# Phonon-assisted tunnelling between neighbouring traps

## Statement

A dielectric contains $N$ traps per unit volume, spaced by $a=N^{-1/3}$. A trap has thermal ionisation energy $W_T$ and optical ionisation energy $W_{\rm opt}>W_T$. Write

$$\Delta=W_{\rm opt}-W_T,\qquad \kappa=\frac{\sqrt{2mW_T}}{\hbar}.$$

Under the premises below, an electron on one trap with an empty neighbour down the field has the net hopping rate (forward minus backward)

$$P=\frac{2\sqrt{2\pi}\,\hbar W_T}{m a^2\sqrt{kT\,\Delta}}\;e^{-\Delta/2kT}\;e^{-2\kappa a}\;\sinh\!\left(\frac{qFa}{2kT}\right)\exp\!\left[-\frac{(qFa)^2}{8\Delta\,kT}\right].\tag{1}$$

If a fraction $f$ of the traps is filled, the current density is

$$J=q\,N^{2/3}f(1-f)\,P.\tag{2}$$

For $(qFa)^2\ll 8\Delta\,kT$ the last factor of (1) tends to 1, and the field enters $P$ through the hyperbolic sine alone.

**Conventions.** $q>0$ is the elementary charge, $F\ge 0$ the field magnitude, $m$ the effective mass in the barrier and $k$ the Boltzmann constant. The $x$ axis points along the force on an electron, so the conduction-band edge varies as $-qFx$. $J$ is the magnitude of the current density.

## Premises

1. The traps form a simple cubic array with one axis along $x$. Electrons hop between nearest neighbours, and a trap holds zero or one electron.
2. Each trap is coupled to its own harmonic lattice coordinate, with the same stiffness for the empty and the filled trap. The lattice is classical and in thermal equilibrium before each hop.
3. $W_T$ is the energy needed to take an electron from a filled, relaxed trap to the band edge when the emptied trap ends relaxed. $W_{\rm opt}$ is the energy needed when the lattice stays frozen.
4. The trap potential is a zero-range well with an s-type bound state. The overlap is weak, $e^{-\kappa a}\ll1$, and the coupling is kept to first order in $e^{-\kappa a}$.
5. The coupling $V$ is weak enough for Fermi's golden rule. It is treated as independent of the lattice coordinates and the field, and is evaluated at binding energy $W_T$.
6. The field is uniform, with $qFa<2W_T$. The trap occupations are uniform and uncorrelated, and no further interaction between the traps is included.

## Proof

### Step 1: energies of a pair

Scale the lattice coordinate $y$ of a trap so that its relaxed value is 0 when empty and 1 when filled. Let $C$ be the common stiffness constant. Relative to the local band edge, the energies are

$$U_{\rm empty}=C y^2,\qquad U_{\rm filled}=C(y-1)^2-W_T.$$

The first includes the released electron at the band edge. Removing the electron at fixed $y=1$ costs $C+W_T$, which is $W_{\rm opt}$ by premise 3. Hence $C=\Delta$.

Now take trap 1 at $x=0$ and trap 2 at $x=a$. With the electron on trap 1 or on trap 2, the pair has the energies

$$E_1=\Delta(y_1-1)^2+\Delta y_2^2-W_T,$$
$$E_2=\Delta y_1^2+\Delta(y_2-1)^2-W_T-qFa.$$

The quadratic terms cancel in the difference:

$$X\equiv E_2-E_1=2\Delta(y_1-y_2)-qFa.\tag{3}$$

### Step 2: the binding energy at resonance

Tunnelling requires $X=0$, that is, $y_1-y_2=qFa/2\Delta$. On this line $E_1$ is smallest where $y_1+y_2=1$, so

$$y_1=\frac12+\frac{qFa}{4\Delta},\qquad y_2=\frac12-\frac{qFa}{4\Delta}.$$

The electron level lies below its local band edge by

$$U_{\rm empty}-U_{\rm filled}=W_T+\Delta(2y-1).$$

This depth is $W_T+qFa/2$ at trap 1 and $W_T-qFa/2$ at trap 2. Relative to the band edge midway between the traps, the common level is therefore $W_T$ deep. At zero field both depths equal $W_T$, which is why $W_T$, rather than $W_{\rm opt}$, sets the tunnelling exponent.

Between the traps the barrier above this level is $W_T+qF(a/2-x)$. In the semiclassical action

$$\int_0^a\sqrt{2m\left[W_T+qF(a/2-x)\right]}\,dx$$

the term linear in $F$ is proportional to $\int_0^a(a/2-x)\,dx=0$. The field thus leaves the action unchanged to first order, in accord with premise 5.

### Step 3: the tunnelling coupling

One zero-range well has the bound state $e^{-\kappa r}/r$, up to normalisation. The well is represented by the boundary condition that the logarithmic derivative of $r\psi$ at $r=0$ is $-\kappa$. For two such wells a distance $a$ apart, take

$$\psi_\pm=\frac{e^{-k_\pm r_1}}{r_1}\pm\frac{e^{-k_\pm r_2}}{r_2},$$

where $r_1,r_2$ are the distances from the wells and $k_\pm$ are decay constants. Near the first well,

$$r_1\psi_\pm=1-k_\pm r_1\pm r_1\frac{e^{-k_\pm a}}{a}+\dots$$

The boundary condition therefore gives

$$k_\pm=\kappa\pm\frac{e^{-k_\pm a}}{a}.\tag{4}$$

To first order in $e^{-\kappa a}$, the exponent on the right may be taken at $\kappa$. The energies $-\hbar^2k_\pm^2/2m$ become

$$E_\pm=-W_T\mp\frac{\hbar^2\kappa}{ma}e^{-\kappa a}.$$

Two degenerate orthogonal states with coupling magnitude $V$ split into $-W_T\mp V$. Comparison yields

$$V=\frac{\hbar^2\kappa}{ma}e^{-\kappa a},\qquad V^2=\frac{2\hbar^2W_T}{ma^2}e^{-2\kappa a},\tag{5}$$

where the second form uses $\hbar^2\kappa^2=2mW_T$.

### Step 4: averaging over the lattice

For a classical lattice, the golden rule applies at each lattice configuration and is averaged over the thermal ensemble of the initial state:

$$k_+=\frac{2\pi}{\hbar}V^2\langle\delta(X)\rangle_1.$$

With the electron on trap 1, the Boltzmann factor $e^{-E_1/kT}$ makes $y_1$ and $y_2$ independent Gaussian variables. Their means are 1 and 0, and each has variance $kT/2\Delta$. By (3), $X$ is Gaussian with

$$\langle X\rangle=2\Delta-qFa,\qquad \operatorname{var}X=4\Delta^2\left(\frac{kT}{2\Delta}+\frac{kT}{2\Delta}\right)=4\Delta\,kT.$$

Its probability density at $X=0$ gives

$$k_+=\frac{2\pi V^2}{\hbar\sqrt{8\pi\Delta\,kT}}\exp\!\left[-\frac{(2\Delta-qFa)^2}{8\Delta\,kT}\right].\tag{6}$$

The reverse hop climbs the field, so $k_-$ follows by replacing $qFa$ with $-qFa$. The ratio $k_-/k_+=e^{-qFa/kT}$ satisfies detailed balance.

### Step 5: the net rate

Expanding the square,

$$\frac{(2\Delta\mp qFa)^2}{8\Delta\,kT}=\frac{\Delta}{2kT}\mp\frac{qFa}{2kT}+\frac{(qFa)^2}{8\Delta\,kT}.$$

The first and third terms are common to both directions. The middle terms combine into $2\sinh(qFa/2kT)$, and since $4\pi/\sqrt{8\pi}=\sqrt{2\pi}$,

$$P=k_+-k_-=\frac{\sqrt{2\pi}\,V^2}{\hbar\sqrt{\Delta\,kT}}\,e^{-\Delta/2kT}\sinh\!\left(\frac{qFa}{2kT}\right)\exp\!\left[-\frac{(qFa)^2}{8\Delta\,kT}\right].$$

Inserting $V^2$ from (5) gives (1).

### Step 6: the current density

A plane normal to $x$ between two trap layers is crossed by $1/a^2=N^{2/3}$ neighbour pairs per unit area. A forward hop needs a filled trap before the plane and an empty one behind it, which has probability $f(1-f)$. The reverse hop needs the opposite arrangement, with the same probability. The net electron flux is therefore $N^{2/3}f(1-f)(k_+-k_-)$. Multiplication by $q$ gives (2). $\blacksquare$

## Low-field conductivity

For $qFa\ll 2kT$ and $(qFa)^2\ll8\Delta\,kT$, the hyperbolic sine becomes its argument and the last factor of (1) becomes 1. Then $J=\sigma F$ with

$$\sigma=\frac{q^2N^{1/3}f(1-f)}{2kT}\,\frac{2\sqrt{2\pi}\,\hbar W_T}{ma^2\sqrt{kT\,\Delta}}\,e^{-\Delta/2kT}e^{-2\kappa a}.$$

With $\beta=1/kT$ and all other parameters fixed, $\sigma\propto\beta^{3/2}e^{-\beta\Delta/2}$. The apparent activation energy is therefore

$$-\frac{d\ln\sigma}{d\beta}=\frac{\Delta}{2}-\frac{3kT}{2}.$$

## Illustration: a TaO$_x$-type memory cell in the off state

Consider a model oxide layer of a TaO$_x$-type resistive memory. In the off state no conducting filament bridges the layer, and the current is taken to flow by trap-to-trap hopping. The layer is 20 nm thick, carries a read voltage of 1 V and is at 300 K. The voltage drops uniformly across it, so $F=$ 5.00 × 10⁵ V/cm.

The following model parameters are assumed: $N=$ 10²⁰ cm$^{-3}$, $W_T=$ 0.8 eV, $W_{\rm opt}=$ 1.6 eV, $m=$ 0.3 electron masses and $f=$ 0.5. The formulas then give:

| Quantity | Value |
|---|---|
| Spacing $a=N^{-1/3}$ | 2.15 nm |
| Lattice energy $\Delta=W_{\rm opt}-W_T$ | 0.800 eV |
| Decay constant $\kappa$ | 2.51 nm$^{-1}$ |
| Coupling $V$, from (5) | 1.33 meV |
| Energy drop $qFa$ | 0.108 eV |
| Forward rate $k_+$, from (6) | 3.33 × 10⁴ s$^{-1}$ |
| Backward rate $k_-$ | 516 s$^{-1}$ |
| Net rate $P$, from (1) | 3.28 × 10⁴ s$^{-1}$ |

The last exponential factor in (1) equals 0.932; without it, $P$ would be 1.07 times as large. Equation (2) gives the off-state current density of the model cell:

$$J=qN^{2/3}f(1-f)P,$$

which evaluates to **0.0283 A/cm²**.

The voltage across the layer is varied in the plot of $J$, with the thickness held at 20 nm, the temperature at 300 K and the trap parameters at the values assumed above. The current density follows the low-field law $J=\sigma F$ at small voltages and rises increasingly above it beyond $qFa=2kT$, marked by the vertical line. Towards the highest voltages, the last factor of (1) holds the full result visibly below the curve that keeps only the hyperbolic sine.

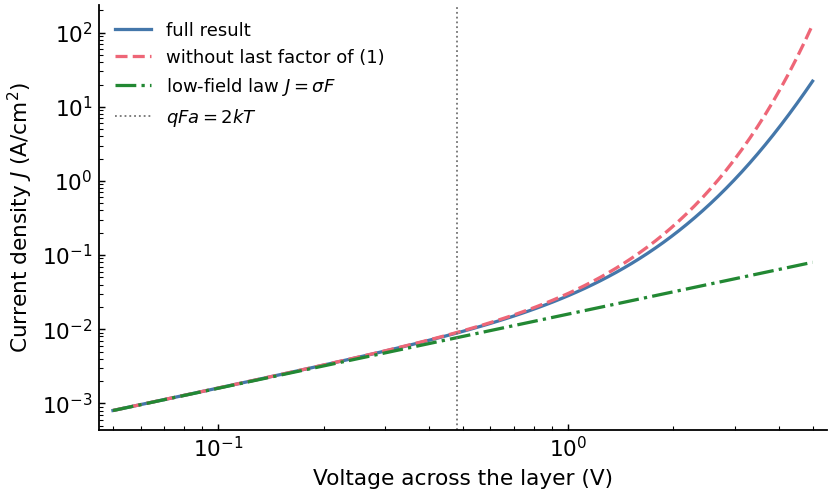

